# Fluctuation-exchange interactions for the self-energy and for pairing

The Hubbard model on a periodic square lattice of $N$ sites is

$$H=\sum_{\mathbf k\sigma}(\varepsilon_{\mathbf k}-\mu)\,c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow},\qquad \varepsilon_{\mathbf k}=-2t(\cos k_x+\cos k_y),$$

with $t>0$ and $U>0$. We set $\hbar$, $k_B$ and the lattice constant to 1. The symbols $k=(\mathbf k,i\omega_j)$ and $q=(\mathbf q,i\nu_m)$ combine a momentum with a Matsubara frequency, $\omega_j=(2j+1)\pi T$ or $\nu_m=2m\pi T$. Sums are abbreviated as

$$\int_k=\frac TN\sum_{\mathbf k,j},\qquad \int_q=\frac TN\sum_{\mathbf q,m},\qquad \langle\cdots\rangle=\frac1N\sum_{\mathbf k}\cdots .$$

The state is normal and paramagnetic and has the full symmetry of the lattice. Its propagator $G(k)=[i\omega_j-\varepsilon_{\mathbf k}+\mu-\Sigma(k)]^{-1}$ is then independent of spin and obeys $G(-k)=G(k)^*$. The density per site is $n=2\int_k G(k)e^{i\omega_j0^+}$.

## Problem 1. The bubble and the two susceptibilities

Define the bubble for one spin species,

$$\chi_0(q)=-\int_k G(k)\,G(k+q),\qquad x(q)=U\chi_0(q). \tag{1}$$

(a) Show that $\chi_0$ is real and even, and evaluate it with Hartree propagators. (b) Sum the chains of bubbles for the spin and charge responses.

**Solution.** (a) The shift $k\to k-q$ gives $\chi_0(-q)=\chi_0(q)$. Complex conjugation followed by $k\to-k$ gives $\chi_0(q)^*=\chi_0(-q)$, so $\chi_0$ is real.

The Hartree propagator is $G=1/(i\omega_j-\xi_{\mathbf k})$, with $\xi_{\mathbf k}=\varepsilon_{\mathbf k}-\mu_0$ and $\mu_0=\mu-Un/2$. Split the product in (1) into partial fractions and use $T\sum_j e^{i\omega_j0^+}/(i\omega_j-\xi)=f(\xi)$, where $f$ is the Fermi function. With $D=\xi_{\mathbf k+\mathbf q}-\xi_{\mathbf k}$,

$$\chi_0(q)=\left\langle\frac{f(\xi_{\mathbf k})-f(\xi_{\mathbf k+\mathbf q})}{D-i\nu_m}\right\rangle=\left\langle\frac{[f(\xi_{\mathbf k})-f(\xi_{\mathbf k+\mathbf q})]\,D}{D^2+\nu_m^2}\right\rangle. \tag{2}$$

A term with $D=0$ and $\nu_m=0$ is the limit $-f'(\xi_{\mathbf k})$. Since $f$ decreases, every term of the last form is non-negative, and $0\le\chi_0(\mathbf q,i\nu_m)\le\chi_0(\mathbf q,0)$.

(b) Apply a weak potential $v_\sigma$ to electrons of spin $\sigma$. In the chain approximation each species responds through $\chi_0$ to this potential and to the induced density of the other species:

$$\delta n_\sigma=-\chi_0\,(v_\sigma+U\,\delta n_{-\sigma}).$$

The difference and the sum of these two equations give $\delta n_\uparrow-\delta n_\downarrow=-\chi_s(v_\uparrow-v_\downarrow)$ and $\delta n_\uparrow+\delta n_\downarrow=-\chi_c(v_\uparrow+v_\downarrow)$, with

$$\chi_s=\frac{\chi_0}{1-x},\qquad \chi_c=\frac{\chi_0}{1+x}. \tag{3}$$

Both are normalized to equal $\chi_0$ at $U=0$. From here on we require $|x(q)|<1$ for all $q$, so that the geometric series behind (3) converge.

## Problem 2. The ring and ladder functional

The Luttinger–Ward functional per site, $\Phi[G]$, is the sum of closed skeleton diagrams, each with the sign and symmetry factor it has in the grand potential. Define the fluctuation-exchange (FLEX) approximation by keeping the Hartree diagram, the rings of bubbles and the closed particle–hole ladders. Particle–particle ladders of third and higher order are not part of this definition. Sum the retained diagrams.

**Solution.** The Hartree diagram gives $U(n/2)^2$.

*Rings.* The interaction joins opposite spins, so the spins of successive bubbles alternate and a closed ring has an even number $l$ of bubbles. Each vertex contributes $-U$ and each bubble $\chi_0$, and the relation $\Omega=-T\ln Z$ supplies an overall minus sign. The ring is mapped onto itself by $l/2$ rotations that preserve the spins, each with or without a reflection, so its symmetry factor is $l$. At fixed $q$ the rings add up to

$$-\sum_{l=2,4,\dots}\frac{x^l}{l}=\tfrac12\ln(1-x^2).$$

*Ladders.* A closed ladder consists of a spin-up loop and a spin-down loop that run in opposite directions and are joined by $l$ rungs. With $S_i^+=c^\dagger_{i\uparrow}c_{i\downarrow}$ and $S_i^-=(S_i^+)^\dagger$, the interaction is $Un_{i\uparrow}n_{i\downarrow}=Un_{i\uparrow}-US_i^+S_i^-$. Each rung therefore contributes $+U$ in the spin-flip channel. The spin-flip bubble equals $\chi_0$ because $G$ is independent of spin. The $l$ rotations give the symmetry factor $l$, and the ladder contributes $-x^l/l$.

The ladder with $l=1$ is the Hartree diagram. The ladder with $l=2$ has two loops joined by two vertices and is the same diagram as the ring with $l=2$. The new diagrams begin at $l=3$:

$$-\sum_{l\ge3}\frac{x^l}{l}=\ln(1-x)+x+\frac{x^2}{2}.$$

Adding the three contributions gives

$$\Phi=\frac{Un^2}{4}+\int_q\varphi\big(x(q)\big),\qquad \varphi(x)=\tfrac32\ln(1-x)+\tfrac12\ln(1+x)+x+\frac{x^2}{2}. \tag{4}$$

The coefficient $\tfrac32$ is made of $\tfrac12$ from the longitudinal spin fluctuation in the rings and $1$ from the two transverse spin components in the ladders. The term $\tfrac12\ln(1+x)$ is the charge fluctuation in the rings.

## Problem 3. The self-energy

The self-energy is defined by $\delta\Phi=\sum_\sigma\int_k\Sigma_\sigma(k)\,\delta G_\sigma(k)$. (a) Obtain it from (4). (b) Check its second-order term on an isolated, half-filled site.

**Solution.** (a) Vary both spin species together, so that $\delta\Phi=2\int_k\Sigma\,\delta G$. The Hartree term varies by $(Un/2)\,\delta n$ and contributes $Un/2$ to $\Sigma$. The bubble varies by

$$\delta\chi_0(q)=-\int_k\big[G(k+q)+G(k-q)\big]\,\delta G(k).$$

Since $x(q)$ is even, the two terms give equal results in the sum over $q$:

$$\delta\!\int_q\varphi=-2\int_k\delta G(k)\int_q U\varphi'\big(x(q)\big)\,G(k-q).$$

The factor 2 cancels the spin sum, and $G(k-q)$ is multiplied by the interaction $V=-U\varphi'(x)$. Differentiating (4),

$$V=U\left[\frac{3}{2(1-x)}-\frac{1}{2(1+x)}-1-x\right]=U\left[\frac32\,\frac{x}{1-x}+\frac12\,\frac{x}{1+x}-x\right].$$

With (3) this becomes

$$\boxed{\;\Sigma(k)=\frac{Un}{2}+\frac TN\sum_q V(q)\,G(k-q),\qquad V=U^2\left(\tfrac32\chi_s+\tfrac12\chi_c-\chi_0\right).\;} \tag{5}$$

Equations (1), (3), (5) and the Dyson equation form a closed set for $G$, with $\mu$ fixed by $n$. The expansion of the interaction is

$$V=U^2\chi_0+U^3\chi_0^2+2U^4\chi_0^3+\cdots .$$

The spin and charge terms together contain $2U^2\chi_0$. The subtraction of $\chi_0$ in (5) removes the second copy of the diagram that is both a ring and a ladder.

(b) For $t=0$ and $\mu=U/2$ we have $\xi=0$, and (2) gives $\chi_0=\delta_{m0}/(4T)$. The second-order part of (5) is

$$T\,\frac{U^2}{4T}\,\frac{1}{i\omega_j}=\frac{U^2}{4i\omega_j}.$$

Adding an electron to the site or removing one produces poles at $\pm U/2$, with equal weights by particle–hole symmetry. Hence

$$G=\frac12\left[\frac1{i\omega_j-U/2}+\frac1{i\omega_j+U/2}\right]=\frac{1}{i\omega_j-U^2/(4i\omega_j)},$$

which confirms the sign and the coefficient of the second-order term.

## Problem 4. The pairing vertex

Consider the scattering $(k'\!\uparrow,-k'\!\downarrow)\to(k\!\uparrow,-k\!\downarrow)$. Build the vertex that is irreducible in the particle–particle channel from the bare interaction, a single chain of bubbles and a single particle–hole ladder. Count repulsion as positive. Find the singlet vertex, and check that the triplet vertex respects spin-rotation symmetry.

**Solution.** In the space of the spin labels $\uparrow,\downarrow$ the bare interaction is the matrix $U\sigma_x$, where $\sigma_x$ is the off-diagonal Pauli matrix. Each inserted bubble brings a factor $-\chi_0$, so the chain obeys $W=U\sigma_x-x\sigma_xW$. Its solution is $W=U(\sigma_x-x)/(1-x^2)$, with the elements

$$W_{\uparrow\downarrow}=\frac{U}{1-x^2}=U+\frac{U^2}{2}(\chi_s-\chi_c),\qquad W_{\uparrow\uparrow}=-\frac{Ux}{1-x^2}=-\frac{U^2}{2}(\chi_s+\chi_c). \tag{6}$$

The chain carries the transfer $k-k'$, and $W_{\uparrow\downarrow}$ includes the bare $U$.

In the ladder, the incoming spin-up line and the outgoing spin-down line form a particle–hole pair of total four-momentum $k+k'$. Each added rung multiplies the amplitude by $+x$, as in Problem 2. The ladders with two or more rungs sum to

$$U(x+x^2+\cdots)=U^2\chi_s(k+k').$$

Repeated scattering of the pair leads to the homogeneous Bethe–Salpeter equation for the gap function $\Delta$,

$$\lambda\,\Delta(k)=-\int_{k'}\big[W_{\uparrow\downarrow}(k-k')+U^2\chi_s(k+k')\big]\,|G(k')|^2\,\Delta(k'), \tag{7}$$

where $G(k')G(-k')=|G(k')|^2$ was used. In each eigenmode the repeated scattering is a geometric series in $\lambda$. A mode with $\lambda>0$ is attractive, and the normal state becomes unstable to pairing when an eigenvalue reaches 1.

Fermi statistics requires $\Delta(-k)=\Delta(k)$ for a singlet. The substitution $k'\to-k'$ then turns $\chi_s(k+k')$ into $\chi_s(k-k')$, and (7) becomes

$$\boxed{\;\lambda\,\Delta(k)=-\frac TN\sum_{k'}\Gamma(k-k')\,|G(k')|^2\Delta(k'),\qquad \Gamma=U+\tfrac32U^2\chi_s-\tfrac12U^2\chi_c.\;} \tag{8}$$

The expansion $\Gamma=U+U^2\chi_0+\cdots$ contains the single second-order diagram, the crossed ladder, once. No subtraction is needed. The spin term enters $V$ and $\Gamma$ with the same sign, whereas the charge term enters them with opposite signs.

For a triplet, $\Delta(-k)=-\Delta(k)$, and the same substitution reverses the sign of the ladder. The vertex is $W_{\uparrow\downarrow}-U^2\chi_s=U+W_{\uparrow\uparrow}$. The constant $U$ drops out of the sum over an odd function. Triplet pairs of antiparallel spins therefore feel the same interaction $W_{\uparrow\uparrow}$ as pairs of parallel spins, as spin-rotation symmetry demands.

## Problem 5. What a peak at $(\pi,\pi)$ selects

Assume $0\le x<1$. Restrict (8) to gap functions that equal an even real function $g(\mathbf k)$ at the two frequencies $\pm\pi T$ and vanish at the others. (a) Find a variational expression for $\lambda$. (b) Determine the effect of a peak of the vertex at $\mathbf Q=(\pi,\pi)$ on gaps of different symmetry.

**Solution.** (a) Written for $|G|^2\Delta$, equation (8) is a real symmetric eigenvalue problem with the positive weight $|G|^{-2}$. By the Rayleigh–Ritz principle, the largest eigenvalue of the restricted problem in each symmetry class is a lower bound on that of (8).

The transfers between the two frequencies are $0$ and $\pm2\pi T$. Define

$$\bar\Gamma(\mathbf q)=\Gamma(\mathbf q,0)+\Gamma(\mathbf q,2\pi iT),\qquad p_{\mathbf k}=|G(\mathbf k,i\pi T)|^2 .$$

The restricted equation is

$$\lambda\,g_{\mathbf k}=-\frac TN\sum_{\mathbf k'}\bar\Gamma(\mathbf k-\mathbf k')\,p_{\mathbf k'}\,g_{\mathbf k'}. \tag{9}$$

Multiplying by $p_{\mathbf k}g_{\mathbf k}$ and averaging gives the Rayleigh quotient

$$\lambda[g]=-\frac{T}{N^2\langle pg^2\rangle}\sum_{\mathbf k\mathbf k'}p_{\mathbf k}g_{\mathbf k}\,\bar\Gamma(\mathbf k-\mathbf k')\,p_{\mathbf k'}g_{\mathbf k'}=-\frac{T}{\langle pg^2\rangle}\sum_{\mathbf r}\bar\Gamma_{\mathbf r}F_{\mathbf r}^2. \tag{10}$$

Here $\bar\Gamma_{\mathbf r}=N^{-1}\sum_{\mathbf q}\bar\Gamma(\mathbf q)e^{i\mathbf q\cdot\mathbf r}$ is the vertex in real space, and $F_{\mathbf r}=\langle pg\,e^{i\mathbf k\cdot\mathbf r}\rangle$ is the pair amplitude at separation $\mathbf r$.

(b) The vertex equals $U$ at $x=0$, and

$$\frac{d\Gamma}{dx}=\frac U2\left[\frac{3}{(1-x)^2}-\frac1{(1+x)^2}\right]>0 .$$

It is thus positive and peaks where $\chi_0$ peaks. By (10), every gap function of one sign has $\lambda[g]<0$, so attraction requires a change of sign.

Represent the peak by the model vertex $\bar\Gamma(\mathbf q)=A+BN\delta_{\mathbf q,\mathbf Q}$ with $A,B>0$. Then

$$\lambda[g]=-T\,\frac{A\langle pg\rangle^2+B\langle p_{\mathbf k}p_{\mathbf k+\mathbf Q}\,g_{\mathbf k}g_{\mathbf k+\mathbf Q}\rangle}{\langle pg^2\rangle}. \tag{11}$$

For the isotropic $s$ wave, $g=1$, the background and the peak both lower $\lambda$. For the $d_{x^2-y^2}$ function $g_d=\cos k_x-\cos k_y$, the average $\langle pg_d\rangle$ vanishes because $g_d$ is odd under $k_x\leftrightarrow k_y$. Moreover $g_d(\mathbf k+\mathbf Q)=-g_d(\mathbf k)$, so

$$\lambda[g_d]=TB\,\frac{\langle p_{\mathbf k}p_{\mathbf k+\mathbf Q}\,g_d^2\rangle}{\langle pg_d^2\rangle}>0. \tag{12}$$

The $d_{xy}$ function $\sin k_x\sin k_y$ is unchanged by the shift $\mathbf Q$ and has $\lambda[g]<0$.

The extended $s$ function $\cos k_x+\cos k_y$ does change sign under the shift, but it vanishes on the line $|k_x|+|k_y|=\pi$, which is the Fermi surface at half filling. This zero follows from symmetry. For $k_x+k_y=\pi$, the point $\mathbf k+\mathbf Q$ is equivalent to $(-k_y,-k_x)$, the mirror image of $\mathbf k$ in a diagonal. Every $s$-wave function has equal values at these two points, and every $d_{x^2-y^2}$ function has opposite values. On this line, scattering by $\mathbf Q$ is therefore repulsive for the whole $s$ class and attractive for the whole $d_{x^2-y^2}$ class.

## Problem 6. The square lattice at $U=4\,t$ and $n=0.85$

Take an $8\times8$ lattice and evaluate the FLEX interactions with Hartree propagators, which is the first step of an iteration of (1), (3) and (5). (a) Test the condition $x<1$ at $T=0.6\,t$ and at $T=0.8\,t$. (b) At the higher temperature, find $V$, $\Gamma$ and the $\nu_m=0$ term of $\operatorname{Im}\Sigma$ at $\mathbf k=(\pi,0)$, $\omega_j=\pi T$. (c) Solve (9) and identify the leading singlet symmetry.

**Solution.** (a) The chemical potential follows from $n=2\langle f(\xi_{\mathbf k})\rangle$. At $T=0.6\,t$ it is $\mu_0=-0.434\,t$, and (2) gives $x(\mathbf Q,0)=1.064$. This exceeds 1, so the series cannot be summed with Hartree propagators at that temperature.

At $T=0.8\,t$ we find $\mu_0=-0.475\,t$. The largest of the 64 static values of $x$ lies at $\mathbf Q$ and is $0.901$. By Problem 1 the values at nonzero frequency do not exceed the static ones, so $0\le x<1$ holds for all $q$.

(b) Equations (2), (3), (5) and (8) give the following values at $\nu_m=0$.

| $\mathbf q$ | $x$ | $t\chi_s$ | $t\chi_c$ | $V/t$ | $\Gamma/t$ |
|---|---|---|---|---|---|
| $(0,0)$ | 0.621 | 0.410 | 0.096 | 8.1 | 13.1 |
| $(\pi,0)$ | 0.682 | 0.535 | 0.101 | 10.9 | 16.0 |
| $(\pi,3\pi/4)$ | 0.859 | 1.521 | 0.116 | 34.0 | 39.6 |
| $(\pi,\pi)$ | 0.901 | 2.277 | 0.118 | 52.0 | 57.7 |

From the zone centre to $\mathbf Q$ the bubble grows by a factor of 1.45. The denominator $1-x$ turns this into a factor of 4.41 in the pairing vertex. At the next frequency, $x(\mathbf Q,2\pi iT)=0.208$ and $\Gamma(\mathbf Q,2\pi iT)=5.23\,t$.

Both interactions rise far above their second-order forms as $x$ approaches 1, where their common spin term $\tfrac32U^2\chi_s$ dominates. The figure shows $V$ and $\Gamma$ against $x$ at $U=4\,t$, together with $U^2\chi_0$ and $U+U^2\chi_0$; the vertical lines mark the static values of $x$ at the zone centre and at $\mathbf Q$ for $n=0.85$ and $T=0.8\,t$. At $\mathbf Q$ the full $V$ is 14 times its second-order value, and the full $\Gamma$ is 7.6 times its own.

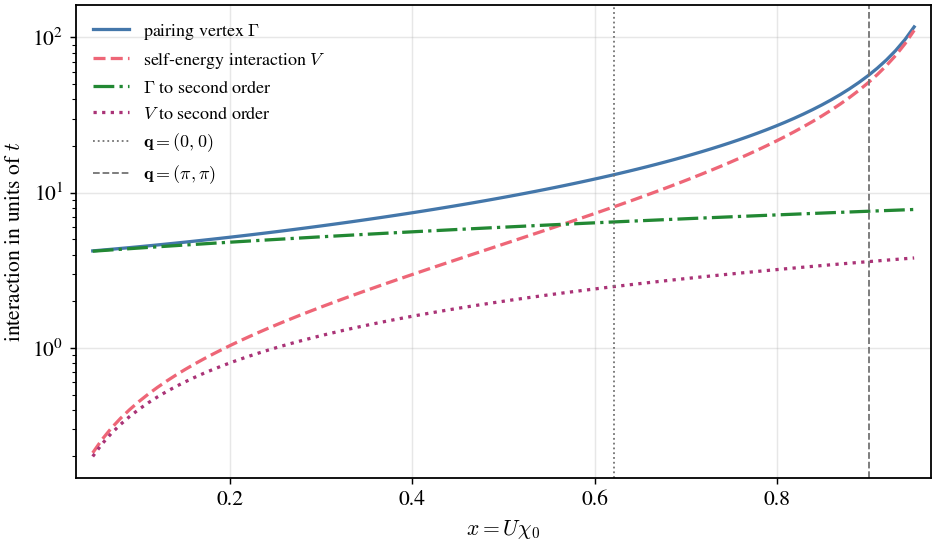

With $p_{\mathbf k}=1/(\pi^2T^2+\xi_{\mathbf k}^2)$, the $\nu_m=0$ term of (5) has the imaginary part

$$\operatorname{Im}\Sigma^{(0)}(\mathbf k,i\pi T)=-\frac{\pi T^2}{N}\sum_{\mathbf q}V(\mathbf q,0)\,p_{\mathbf k-\mathbf q}.$$

At $\mathbf k=(\pi,0)$ it equals $-3.54\,t$. The second-order interaction $U^2\chi_0$ gives $-0.65\,t$ for the same term, so the higher rings and ladders multiply it by 5.5.

(c) The Fourier transform of $\bar\Gamma$ gives

$$\bar\Gamma_{(0,0)}=24.8\,t,\qquad \bar\Gamma_{(1,0)}=-3.58\,t,\qquad \bar\Gamma_{(1,1)}=1.83\,t .$$

Although positive at every $\mathbf q$, the vertex is attractive between nearest neighbours. A $d_{x^2-y^2}$ pair has $F_{\mathbf r}=0$ at the origin and along the diagonals. In (10) it therefore gains from the nearest-neighbour attraction and avoids the repulsion at $(0,0)$ and $(1,1)$. The trial function $g_d$ gives $\lambda[g_d]=0.397$.

The kernel of (9) commutes with the point group, so it can be diagonalized separately in each of the four even-parity classes.

| Class | Simplest function | Largest eigenvalue |
|---|---|---|
| $d_{x^2-y^2}$ | $\cos k_x-\cos k_y$ | 0.397 |
| $s$, with sign changes | $\cos k_x+\cos k_y$ | 0.210 |
| $d_{xy}$ | $\sin k_x\sin k_y$ | 0.052 |
| $g$ | $\sin k_x\sin k_y(\cos k_x-\cos k_y)$ | 0.074 |

The matrix $\bar\Gamma(\mathbf k-\mathbf k')p_{\mathbf k'}$ has positive entries. By the Perron–Frobenius theorem it has a single nodeless eigenfunction, which belongs to the most negative $\lambda$. This nodeless $s$ wave has $\lambda=-2.22$ and is the most repulsive mode of (9).

For Hartree propagators and the two frequencies $\pm\pi T$, the leading singlet mode at $U=4\,t$, $n=0.85$ and $T=0.8\,t$ is thus $d_{x^2-y^2}$. Its eigenvalue, $\lambda=0.397$, is attractive and lies below the instability threshold $\lambda=1$.